\section*{Surface displacement and frequency scaling in electrochemical strain microscopy}

An electrochemical strain microscope drives the concentration of a mobile species under a tip with an alternating bias and records the surface displacement that follows. The problems below derive that displacement for an isotropic solid and apply it to hydrogen in a palladium film.

\paragraph{Conventions.} The solid fills $z>0$, with $z$ pointing inward. Its displacement field is $U_i$, and $u_3=-U_z(z=0)$ is the outward displacement of the surface. A change $\delta c$ of the concentration produces the stress-free strain $\beta\,\delta c\,\delta_{ij}$ (Vegard strain), so $\beta$ is a linear strain per unit of concentration. Poisson's ratio is $\nu$. In-plane Fourier transforms are defined by
\begin{equation}
f(\mathbf r)=\int\frac{d^2k}{(2\pi)^2}\,f(\mathbf k)\,e^{i\mathbf k\cdot\mathbf r},\qquad k=|\mathbf k| ,
\end{equation}
and time-dependent quantities carry the factor $e^{i\omega t}$. Square roots have a positive real part. Elastic inertia is left out, the surface is free of traction, and the diffusion coefficient $D$ is constant.

\subsection*{Problem 1: the stress below a sinusoidal load}

An auxiliary half-space without any Vegard strain carries the pressure $p\cos kx$ on its surface, in plane strain ($U_y=0$). Find the trace of its stress tensor.

\paragraph{Solution.} Take the Airy stress function
\begin{equation}
\phi=\frac{p}{k^2}(1+kz)\,e^{-kz}\cos kx .
\end{equation}
The stresses are its second derivatives:
\begin{equation}
\begin{aligned}
\sigma_{zz}&=\partial_x^2\phi=-p(1+kz)e^{-kz}\cos kx,\\
\sigma_{xx}&=\partial_z^2\phi=-p(1-kz)e^{-kz}\cos kx,\\
\sigma_{xz}&=-\partial_x\partial_z\phi=-p\,kz\,e^{-kz}\sin kx .
\end{aligned}
\end{equation}
At $z=0$ the shear stress vanishes and $\sigma_{zz}=-p\cos kx$, as the load requires. The sum $\sigma_{xx}+\sigma_{zz}=\nabla^2\phi=-2p\,e^{-kz}\cos kx$ is harmonic, so $\phi$ is biharmonic and the field is compatible. Plane strain adds $\sigma_{yy}=\nu(\sigma_{xx}+\sigma_{zz})$, and therefore
\begin{equation}
\sigma_{jj}=-2(1+\nu)\,p\,e^{-kz}\cos kx .
\label{eq:trace}
\end{equation}

\subsection*{Problem 2: from concentration to surface displacement}

The solid now has a free surface and the concentration change $\delta c=C(z)\cos kx$, where $C(z)$ decays with depth. Find $u_3$ by comparing this state, called A, with the loaded state of Problem 1, called B.

\paragraph{Solution.} Integrate over one period in $x$, unit length in $y$ and all depths. The work of the tractions of B on the displacements of A equals
\begin{equation}
\int t^B_i U^A_i\,dS=\int\sigma^B_{ij}\varepsilon^A_{ij}\,dV ,
\end{equation}
since $\sigma^B$ is in equilibrium, the side faces cancel by periodicity and the fields vanish at depth. The total strain in A is the elastic strain plus $\beta\,\delta c\,\delta_{ij}$. The elastic part contributes
\begin{equation}
\int\sigma^B_{ij}\varepsilon^{A,\mathrm{el}}_{ij}\,dV=\int\sigma^A_{ij}\varepsilon^B_{ij}\,dV=\int t^A_iU^B_i\,dS=0 ,
\end{equation}
where the first step uses the symmetry of the elastic constants and the last one the free surface of A. What remains is
\begin{equation}
\int t^B_iU^A_i\,dS=\beta\int\sigma^B_{jj}\,\delta c\,dV .
\end{equation}
The pressure pushes along $+z$, so $t^B_z=p\cos kx$ and the left side is $-p\int u_3\cos kx\,dS$. With equation~\eqref{eq:trace},
\begin{equation}
\int u_3\cos kx\,dS=2(1+\nu)\beta\int e^{-kz}\cos kx\;\delta c\,dV .
\end{equation}
By translation and reflection symmetry $u_3$ is itself proportional to $\cos kx$, and the integrals of $\cos^2kx$ cancel. Isotropy makes the result the same for every in-plane direction, and linearity allows superposition and complex amplitudes. Hence
\begin{equation}
u_3(\mathbf k)=2(1+\nu)\beta\int_0^\infty\delta c(\mathbf k,z)\,e^{-kz}\,dz .
\label{eq:u3}
\end{equation}
Young's modulus has dropped out. The factor $e^{-kz}$ gives concentration at depths beyond $1/k$ an exponentially small weight.

\subsection*{Problem 3: diffusion from a prescribed surface concentration}

The surface concentration oscillates with amplitude $\delta c_0(\mathbf k)$. Find the profile in depth and the displacement.

\paragraph{Solution.} Fick's second law for one Fourier component reads
\begin{equation}
i\omega\,\delta c=D\left(\partial_z^2-k^2\right)\delta c .
\end{equation}
The solution that decays with depth is
\begin{equation}
\delta c(\mathbf k,z)=\delta c_0(\mathbf k)\,e^{-qz},\qquad q=\sqrt{k^2+i\omega/D}.
\label{eq:q}
\end{equation}
Insertion into equation~\eqref{eq:u3} leaves the integral of $e^{-(k+q)z}$, so that
\begin{equation}
u_3(\mathbf k)=\frac{2(1+\nu)\beta\,\delta c_0(\mathbf k)}{k+\sqrt{k^2+i\omega/D}} .
\label{eq:main}
\end{equation}

\subsection*{Problem 4: plateau, power law and boundary condition}

(a) Find the low- and high-frequency forms of equation~\eqref{eq:main} at fixed $k$. (b) How does the high-frequency law change if the hydrogen flux, instead of the concentration, is prescribed at the surface?

\paragraph{Solution.} (a) Divide by the static value $(1+\nu)\beta\,\delta c_0/k$ and set $s=\omega/(Dk^2)$. The normalised response is
\begin{equation}
T(s)=\frac{2}{1+\sqrt{1+is}} .
\end{equation}
For small $s$ the expansion is $T=1-is/4-s^2/8+\dots$, which gives $|T|=1-\frac{3}{2}(s/4)^2+\dots$: the amplitude is flat to first order, while the phase lags by $s/4$. For large $s$,
\begin{equation}
T\to\frac{2}{\sqrt{is}}=2\sqrt{\frac{Dk^2}{\omega}}\;e^{-i\pi/4} .
\end{equation}
The amplitude falls as $\sqrt{D/\omega}$ with a lag of one eighth of a period. The two asymptotes of the amplitude meet at $s=4$, that is at $\omega=4Dk^2$, where $|T|=0.693$. The power law follows from the depth of penetration: far above the corner $|1/q|$ tends to $\sqrt{D/\omega}$, which is shorter than the elastic depth $1/k$, so the displacement is proportional to the amount of hydrogen that enters.

(b) Let $j_0$ be the amplitude of the inward flux. The condition $-D\,\partial_z\delta c=j_0$ at $z=0$ gives $\delta c_0=j_0/(Dq)$, and
\begin{equation}
u_3=\frac{2(1+\nu)\beta j_0}{Dq(k+q)}\;\to\;\frac{2(1+\nu)\beta j_0}{i\omega}
\end{equation}
for $\omega\gg Dk^2$. The exponent is now $-1$ in place of $-1/2$, and $D$ no longer appears. The square-root law therefore belongs to the premise of a prescribed surface concentration.

\subsection*{Problem 5: the response under a tip}

A tip imposes the surface concentration amplitude $C_0\exp(-r^2/R_0^2)$. Find the displacement at the centre of the spot and its corner frequency.

\paragraph{Solution.} The transform of the Gaussian is $\delta c_0(k)=\pi R_0^2C_0\exp(-k^2R_0^2/4)$. At $r=0$ the inverse transform reduces to $\int k\,dk/(2\pi)$. With $\xi=kR_0$ and $\Omega=\omega R_0^2/D$, equation~\eqref{eq:main} yields
\begin{equation}
u_3(0)=(1+\nu)\beta C_0R_0\,J(\Omega),\qquad
J(\Omega)=\int_0^\infty\frac{\xi\,e^{-\xi^2/4}\,d\xi}{\xi+\sqrt{\xi^2+i\Omega}} .
\label{eq:J}
\end{equation}

\emph{Low frequency.} The integrand at $\Omega=0$ is $\tfrac12e^{-\xi^2/4}$, so $J(0)=\sqrt\pi/2$. For the first correction write $a=i\Omega$ and note that
\begin{equation}
\int_0^\infty\left(\frac{\xi}{\xi+\sqrt{\xi^2+a}}-\frac12\right)d\xi
=\left[\frac{(\xi^2+a)^{3/2}-\xi^3}{3a}-\frac{\xi}{2}\right]_0^\infty=-\frac{\sqrt a}{3} .
\end{equation}
The bracket under the integral equals $-a/[2(\xi+\sqrt{\xi^2+a})^2]$, whose modulus is at most $\Omega/(8\xi^2)$. Replacing the Gaussian by 1 in the correction changes it by an integrand no larger than the smaller of $\Omega/32$ and $\Omega/(8\xi^2)$, which integrates to $\Omega/8$. Thus
\begin{equation}
J(\Omega)=\frac{\sqrt\pi}{2}-\frac{\sqrt{i\Omega}}{3}+\rho,\qquad |\rho|\le\frac{\Omega}{8} .
\end{equation}
The plateau is approached as $\sqrt\Omega$, more slowly than for a single $k$, because the spot contains components with arbitrarily small $k$ and hence arbitrarily low corner frequencies.

\emph{High frequency.} Since $|\xi+\sqrt{\xi^2+i\Omega}|\ge\sqrt\Omega$, the product $\sqrt{i\Omega}\,J$ has an integrand bounded by $\xi e^{-\xi^2/4}$, and the limit may be taken under the integral:
\begin{equation}
J(\Omega)\to\frac{1}{\sqrt{i\Omega}}\int_0^\infty\xi\,e^{-\xi^2/4}\,d\xi=\frac{2}{\sqrt{i\Omega}} .
\end{equation}
In terms of the original quantities, $|u_3(0)|\to2(1+\nu)\beta C_0\sqrt{D/\omega}$, from which $R_0$ has disappeared.

\emph{Corner.} The asymptotes $\sqrt\pi/2$ and $2/\sqrt\Omega$ meet at $\Omega=16/\pi$, so
\begin{equation}
\omega_c=\frac{16}{\pi}\,\frac{D}{R_0^2},\qquad f_c=\frac{\omega_c}{2\pi}=\frac{8D}{\pi^2R_0^2} .
\label{eq:fc}
\end{equation}

The Gaussian spot is compared with a single Fourier component through their normalised amplitudes $|J(\Omega)|/J(0)$ and $|T(s)|$, for a half-space with prescribed surface concentration. Each frequency is divided by its own corner value, $16D/(\pi R_0^2)$ for the spot and $4Dk^2$ for the single component, so that both curves share the same two asymptotes. The spot leaves the plateau earlier and has the lower amplitude around the corner, while at high frequency both curves approach the same square-root law.

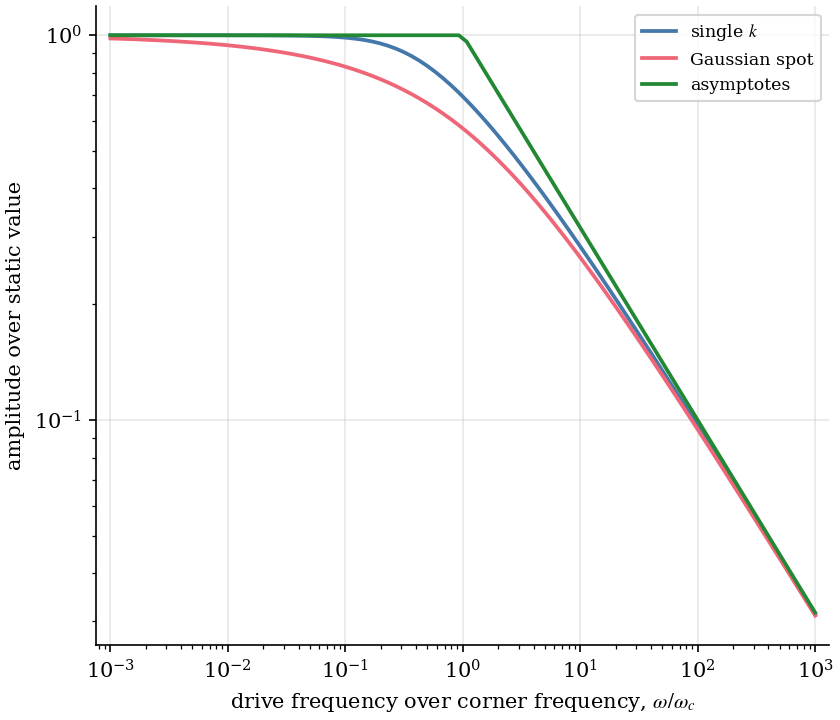

\subsection*{Problem 6: a film of finite thickness}

The species is confined to a film $0<z<h$ on an impermeable substrate with the elastic constants of the film. Find the quantity that replaces $1/(k+q)$ in equation~\eqref{eq:main}.

\paragraph{Solution.} The flux vanishes at $z=h$, so the profile becomes
\begin{equation}
\delta c=\delta c_0\,\frac{\cosh q(h-z)}{\cosh qh}=\delta c_0\,\frac{e^{-qz}+e^{-2qh+qz}}{1+e^{-2qh}} .
\end{equation}
Film and substrate form one elastic half-space, so equation~\eqref{eq:u3} still holds, with $\delta c=0$ below the film. Integration from 0 to $h$ gives
\begin{equation}
M_h=\frac{1}{1+e^{-2qh}}\left[\frac{1-e^{-(k+q)h}}{k+q}+\frac{e^{-(k+q)h}-e^{-2qh}}{q-k}\right] .
\label{eq:M}
\end{equation}
For $h\to\infty$ this returns $1/(k+q)$. In the static limit $q\to k$ it becomes
\begin{equation}
kM_h=\frac12+\frac{kh-1}{e^{2kh}+1} .
\end{equation}
For the Gaussian spot the static value $\sqrt\pi/2$ of $J$ is then replaced by
\begin{equation}
J_h(0)=\frac{\sqrt\pi}{2}+\int_0^\infty\frac{\xi h/R_0-1}{e^{2\xi h/R_0}+1}\,e^{-\xi^2/4}\,d\xi .
\label{eq:Jh}
\end{equation}

\subsection*{Problem 7: hydrogen in a palladium film}

Apply the results to a polycrystalline Pd film whose grains are randomly oriented and small compared with the spot. Measure the concentration as the atomic ratio H/Pd. The model uses these assumed parameters: $D=50\ \mu\mathrm{m}^2/\mathrm s$, $\beta=0.05$ per unit H/Pd, $C_0=0.001$, $R_0=50$ nm and $h=500$ nm. The substrate is assumed to be impermeable and elastically matched, and the elastic constants are taken as those of hydrogen-free Pd. Find Poisson's ratio, the corner frequency and the displacement as a function of the drive frequency $f=\omega/2\pi$.

\paragraph{Solution.} The room-temperature constants compiled by D.~N.~Blaschke are $C_{11}=227.1$ GPa, $C_{12}=176.04$ GPa and $C_{44}=71.73$ GPa. For a cubic crystal the bulk modulus is $\kappa=(C_{11}+2C_{12})/3$, which gives 193 GPa. The Voigt and Reuss averages of the shear modulus are
\begin{equation}
G_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad
G_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})} ,
\end{equation}
which give 53.2 GPa and 41.6 GPa. They bound the shear modulus of the random polycrystal. With their mean $G$, Poisson's ratio is
\begin{equation}
\nu=\frac{3\kappa-2G}{2(3\kappa+G)}=0.386 .
\end{equation}
The two bounds correspond to $\nu=0.374$ and $\nu=0.399$, so the prefactor $1+\nu$ changes by 1.9 percent from one bound to the other.

The displacement scale is $(1+\nu)\beta C_0R_0=3.47$ pm. The half-space plateau is $\sqrt\pi/2$ times this, or 3.07 pm. Equation~\eqref{eq:Jh} lowers it to 3.02 pm for the film. The diffusion rate across the spot is $D/R_0^2=20.0\ \mathrm{ms}^{-1}$, and equation~\eqref{eq:fc} places the corner at $f_c=16.2$ kHz.

At finite frequency, equation~\eqref{eq:J} gives the half-space columns below. The film column follows from the same integral with $1/(k+q)$ replaced by equation~\eqref{eq:M}. A negative phase is a lag behind the surface concentration.

\begin{center}
\begin{tabular}{ccccc}
\hline
$f$ (kHz) & $\Omega$ & half-space $|u_3|$ (pm) & half-space phase (deg) & film $|u_3|$ (pm)\\
\hline
0 & 0 & 3.07 & 0 & 3.02\\
0.1 & 0.0314 & 2.93 & −2.61 & 2.94\\
10 & 3.14 & 1.96 & −19.0 & 1.96\\
100 & 31.4 & 0.985 & −33.4 & 0.985\\
1000 & 314 & 0.364 & −41.0 & 0.364\\
\hline
\end{tabular}
\end{center}

The largest relative difference between the two amplitude columns is 1.6 percent. Between the last two frequencies the half-space amplitude has a mean logarithmic slope of −0.432, against $-1/2$ for the asymptote.

Within this model, the plateau height measures the product $(1+\nu)\beta C_0R_0$, while the corner gives $D=\pi^2R_0^2f_c/8$ once $R_0$ is known. On the high-frequency asymptote the amplitude is $2(1+\nu)\beta C_0\sqrt{D/\omega}$, so there a fourfold increase of the drive frequency halves the displacement.